Margin comments on the charge and braiding of composite-fermion quasiparticles: the assumption that the sheet does not polarize

1. At "K = 1 + 2pC": conventions and premises

Units are SI, and the electron has charge −e with e > 0. The electrons lie in the xy plane in a magnetic field −Bẑ with B > 0, and ℓ = √(ħ/eB) is the magnetic length. Loops and exchanges run anticlockwise as seen from +z. The liquid is clean, isotropic and at zero temperature. It has an excitation gap, and its quasiparticles are moved adiabatically.

Composite fermions, each an electron bound to 2p vortices, fill n levels. Put s = +1 if their effective field is parallel to the applied field and s = −1 if it is opposed. Both cases are covered by

K = s1 + 2pC,

where 1 is the n × n unit matrix and C the n × n matrix of ones. Let t be the column of n ones and a a column of n gauge fields. The starting point is the Lagrangian density

L = −(ħ/4π) aᵀK da − (e/2π) A d(tᵀa) + ħ wᵀa_μ j^μ.   (1)

Here "a db" stands for ε^μνλ a_μ ∂_ν b_λ, with time as index 0 and ε^012 = 1, and A_μ = (−φ, A_x, A_y) is the electromagnetic potential. The electron densities of the n components form the column ρ = (∇×a)/2π. A point quasiparticle has density and current j^μ. Its label w is a column with one entry equal to 1 and the others 0.

2. At "e* = e/(2pn + 1)": the inversion

Varying the time component of a in (1), with a quasiparticle at the origin, gives

Kρ = t eB/h + w δ²(r).   (2)

Since C² = nC, the inverse of K is a combination of 1 and C. Multiplying out fixes it as

K⁻¹ = s(1 − 2pC/D),   D = 2pn + s.   (3)

With Ct = nt this gives K⁻¹t = t/D. The uniform term of (2) then yields the filling ν = tᵀK⁻¹t = n/D. The point term adds N = tᵀK⁻¹w = 1/D electrons to the liquid, so the quasiparticle has charge

q = −e*,   e* = e/D.   (4)

3. At "θ = π(1 − 2p/(2pn + 1))": which flux is counted

By the last term of (1), a quasiparticle taken round a loop gains the phase wᵀ∮a·dr. Stokes' theorem turns this into 2πwᵀ∫ρ d²r over the enclosed area. The uniform part of ρ gives the Aharonov–Bohm phase, e*B/ħ times the area. Placing a second, identical quasiparticle inside adds 2πwᵀK⁻¹w. An exchange is half such a loop, so the exchange angle θ and the statistical phase 2θ of a full loop are

θ = sπ(1 − 2p/D),   2θ = 2πs(1 − 2pN).   (5)

Modulo 2π the statistical phase is −s·2π·2p/D. For s = +1 these are the results for ν = n/(2pn + 1). The fillings 2/3 and 3/5 have s = −1 and p = 1, that is K = −1 + 2C:

ν = 2/3:  n = 2,  D = 3,  e* = e/3,  θ = −π/3,  2θ ≡ 4π/3 (mod 2π)
ν = 3/5:  n = 3,  D = 5,  e* = e/5,  θ = −3π/5,  2θ ≡ 4π/5 (mod 2π)

4. At "so the quasiparticle has charge q": where the assumption enters

The charge per area is σ = −δL/δφ. In (1) the potential φ occurs in a single term, which gives σ = −e tᵀρ, and equation (2) for ρ contains no electric field. The step from N to (4) therefore assumes that a static electric field displaces no charge: the sheet has no polarizability. Because the quasiparticle is itself the source of an electric field, the assumption matters even when no field is applied.

To drop it, consider the charge induced by a weak static potential of wave number k. Perturbation theory gives it as a sum of squared matrix elements of the density, divided by excitation energies. At k = 0 the density operator is the conserved electron number, which connects the ground state to no excited state. The matrix elements thus start at order k, and the gap keeps the denominators finite. The response starts as

δσ(k) = −χk²φ(k),   (6)

with χ ≥ 0. In real space this is δσ = −∇·P, where P = χE is the dipole moment per area and E = −∇φ is the field in the plane. It amounts to adding χE²/2 to L.

The sheet is taken to lie in a uniform dielectric of relative permittivity κ, with no gate. Fields are treated by electrostatics, so induced magnetic fields are left out.

5. At "the charge is e*": inside what radius?

To lowest order in χ, the field at distance r from the quasiparticle is the Coulomb field E = q/(4πε₀κr²). The polarization carries a charge 2πRχE(R) outward across a circle of radius R. The charge left inside is

Q(R) = q(1 − r₀/R),   r₀ = χ/(2ε₀κ).   (7)

This is the first correction. The displaced charge forms a tail with the same sign as q,

δσ(r) = −(χ/r) d(rE)/dr = q r₀/(2πr³).

Its integral from R to infinity is qr₀/R, which is the amount missing in (7). The total charge is still q, but the enclosed charge approaches it as 1/R.

6. At "to lowest order in χ": the remainder

The induced charge also contributes to the field. A charge distribution σ(k) in the plane produces φ(k) = σ(k)/(2ε₀κk). Combining this with σ(k) = q − χk²φ(k) gives

σ(k) = q/(1 + r₀k).   (8)

The enclosed charge is Q(R) = R∫₀^∞ J₁(kR)σ(k) dk, with J₁ the Bessel function. Use the two integrals

1/(1 + r₀k) = ∫₀^∞ exp[−y(1 + r₀k)] dy,

R∫₀^∞ J₁(kR) exp(−kz) dk = 1 − z/√(R² + z²),

with z = yr₀. The fractional deficit Δ = 1 − Q/q becomes

Δ = ∫₀^∞ exp(−y) yu/√(1 + y²u²) dy,   u = r₀/R.   (9)

The factor 1/√(1 + y²u²) lies between 1 − y²u²/2 and 1. The integrals of y exp(−y) and y³ exp(−y) are 1 and 6, so

u − 3u³ ≤ Δ ≤ u.   (10)

There is no term in 1/R². Even powers of k in σ(k) transform into derivatives of a delta function and leave no tail, while the odd powers k and k³ give 1/R and 1/R³ in Q. A k⁴ term in (6), or a circular quasiparticle core of finite size, first changes the odd powers of σ(k) at k³. Neither alters the coefficient of 1/R.

7. At "χ": its value in a model of graphene

Graphene is modelled by four flavours (spin and valley) of massless Dirac electrons with velocity v. With b the lowering operator of the cyclotron motion and |m⟩ its number states, each flavour has a 2 × 2 Hamiltonian with zero diagonal and off-diagonal entries Wb and Wb†, where W = √2 ħv/ℓ. The levels and their spinors are

energy 0:  (0, |0⟩),
energy ±W√m:  (±|m − 1⟩, |m⟩)/√2,  m = 1, 2, …

Each level holds 1/(2πℓ²) states per area and flavour. The filling ν is counted from charge neutrality. The negative levels and two flavours of the zero level are taken to be full and to form a background without Hall conductance. The remaining electrons occupy the zero level and form the liquid described by K.

Split the position of an electron into its guiding centre X and its cyclotron coordinate. Within the zero level, the density operator is a form factor times Σᵢ exp(−ik·Xᵢ). Its term of first order in k contains ΣᵢXᵢ, which generates translations. That operator commutes with the interaction and connects no states of different energy. Matrix elements across the gap of the liquid therefore start at k², and their contribution to the response starts at k⁴. Hence χ comes from transitions between Landau levels.

These are driven by the perturbation eEη, where η = ℓ(b + b†)/√2 is the cyclotron coordinate along the field, for a suitable phase of b. It changes m by one. We take the energy denominators of free Dirac electrons, which gives χ at zeroth order in the coupling α = e²/(4πε₀κħv).

For each m ≥ 1 there are two transitions from a full to an empty level, −m → m + 1 and −(m + 1) → m. The spinors give each the squared matrix element ℓ²(√(m + 1) − √m)²/8, and each costs the energy W(√(m + 1) + √m). Together they contribute

(ℓ²/4W)(√(m + 1) − √m)³

to the sum of squared matrix elements over energies.

The zero level takes part through 0 → 1 and −1 → 0. Both have squared matrix element ℓ²/4 and energy W. If a fraction f of the zero level is occupied in a given flavour, their weights are f and 1 − f. They add up to ℓ²/4W, which is the m = 0 case of the expression above. The fraction f has cancelled, so χ is the same at 2/3 and at 3/5, however the electrons are shared among the flavours.

8. At "the sum over levels": closing it

The sum required is S = Σ(√(m + 1) − √m)³ over m ≥ 0. Each term can be written as

4[(m + 1)^(3/2) − m^(3/2)] − 3[√(m + 1) + √m].

The first M terms therefore add up to 4M^(3/2) + 3√M − 6(√1 + … + √M). By the Euler–Maclaurin formula, the last bracket equals (2/3)M^(3/2) + (1/2)√M + ζ(−1/2), plus terms that vanish as M → ∞, with ζ the Riemann zeta function. The growing parts cancel, leaving

S = −6ζ(−1/2) = 1.2473.

For four flavours the second-order energy per area is −e²E² · [4/(2πℓ²)] · ℓ²S/(4W). Setting this equal to −χE²/2 gives

χ = e²S/(πW),   r₀ = √2 S α ℓ.   (11)

The length r₀ is thus obtained to first order in α, and it scales as 1/(κv√B).

9. At "2θ = 2πs(1 − 2pN)": does the phase follow the charge?

By comment 7, adding electrons to the zero level leaves χ unchanged. The model accordingly takes χE²/2 as a term that contains no a, and it keeps the last term of (1) as the whole coupling of the quasiparticle. On these premises equation (2) is unchanged, and so is the flux of a through any loop. The Aharonov–Bohm phase still contains e* = e/D, and θ keeps the value (5).

The electric field does add a potential energy U between two quasiparticles, and with it a dynamical phase equal to −1/ħ times the time integral of U. This phase is the same when the motion is run backwards, whereas the Berry phase changes sign. Half the difference between the phases for the two senses removes it.

It follows that N in (5) counts the electrons added to the liquid, without the polarization charge. Inserting |Q(R)|/e = (1 − r₀/R)/D in its place would misstate the statistical phase 2θ by

δ = 4πps r₀/(DR).   (12)

10. At "ν = 2/3 and 3/5 in graphene": the size of the correction

Take B = 10 T, an assumed Dirac velocity v = 10⁶ m/s and an assumed permittivity κ = 5. The results below belong to this model. Its scales are ℓ = 8.11 nm, W = 115 meV and α = 0.438. Equation (11) gives χ/ε₀ = 62.6 nm and

r₀ = 6.26 nm = 0.772 ℓ

at both fillings. The table lists the first-order deficit r₀/R, the self-consistent deficit Δ of (9), and the enclosed charge from (7).

R (nm) | r₀/R (%) | Δ (%) | Q/(−e) at 2/3 | Q/(−e) at 3/5
100 | 6.26 | 6.19 | 0.3125 | 0.1875
200 | 3.13 | 3.12 | 0.3229 | 0.1937
500 | 1.25 | 1.25 | 0.3292 | 0.1975
∞ | 0 | 0 | 1/3 | 1/5

By (10), the enclosed charge is within 1 % of q once R exceeds r₀ divided by that fraction, which is 626 nm. At equal B and R the factor 1 − r₀/R is common to both fillings, so the two enclosed charges keep the ratio 5/3.

The fractional deficit Δ of (9), common to both fillings, is plotted against R on logarithmic axes together with its two bounds from (10), for a point quasiparticle at B = 10 T, v = 10⁶ m/s and κ = 5. It lies visibly below the first-order value r₀/R only where R is a few times r₀ = 6.26 nm. Farther out the three curves merge into the 1/R tail, which reaches the marked level of 1 % at R = 626 nm.

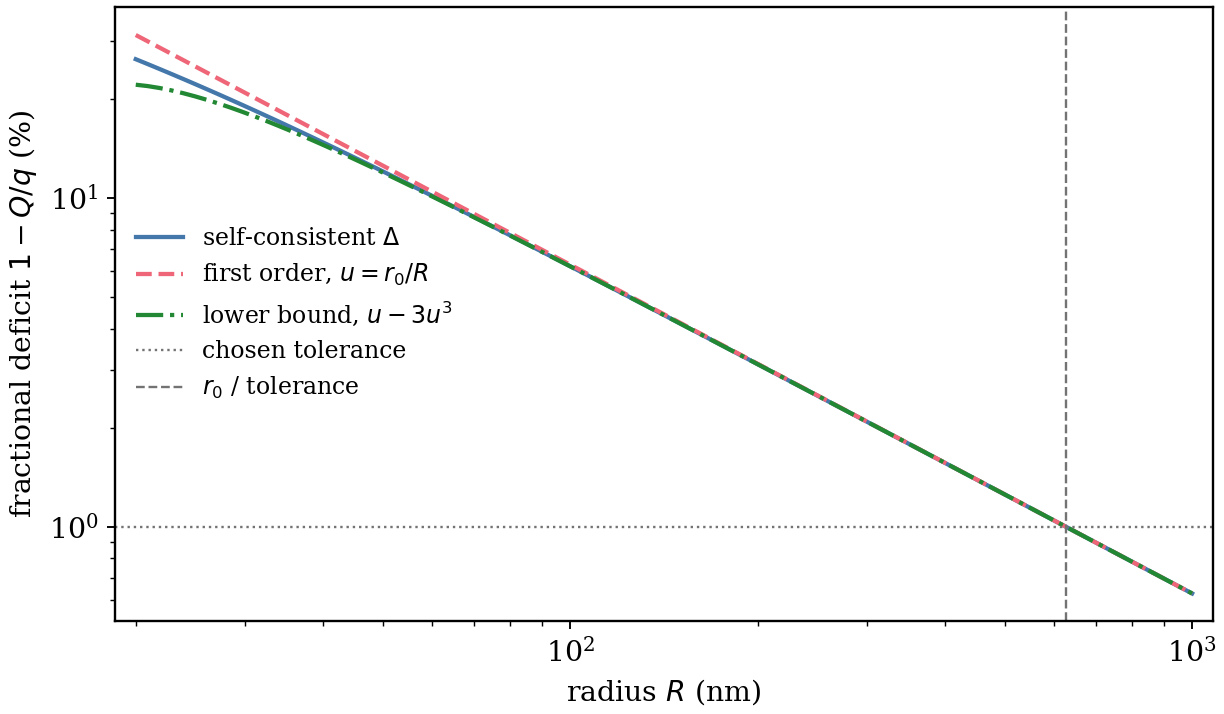

For a loop of radius 100 nm, a value of 2θ inferred from the enclosed charge would be off by δ = −0.262 rad at ν = 2/3 and by δ = −0.157 rad at ν = 3/5, according to (12). The statistical phases 2θ of the model stay at 4π/3 and 4π/5 modulo 2π.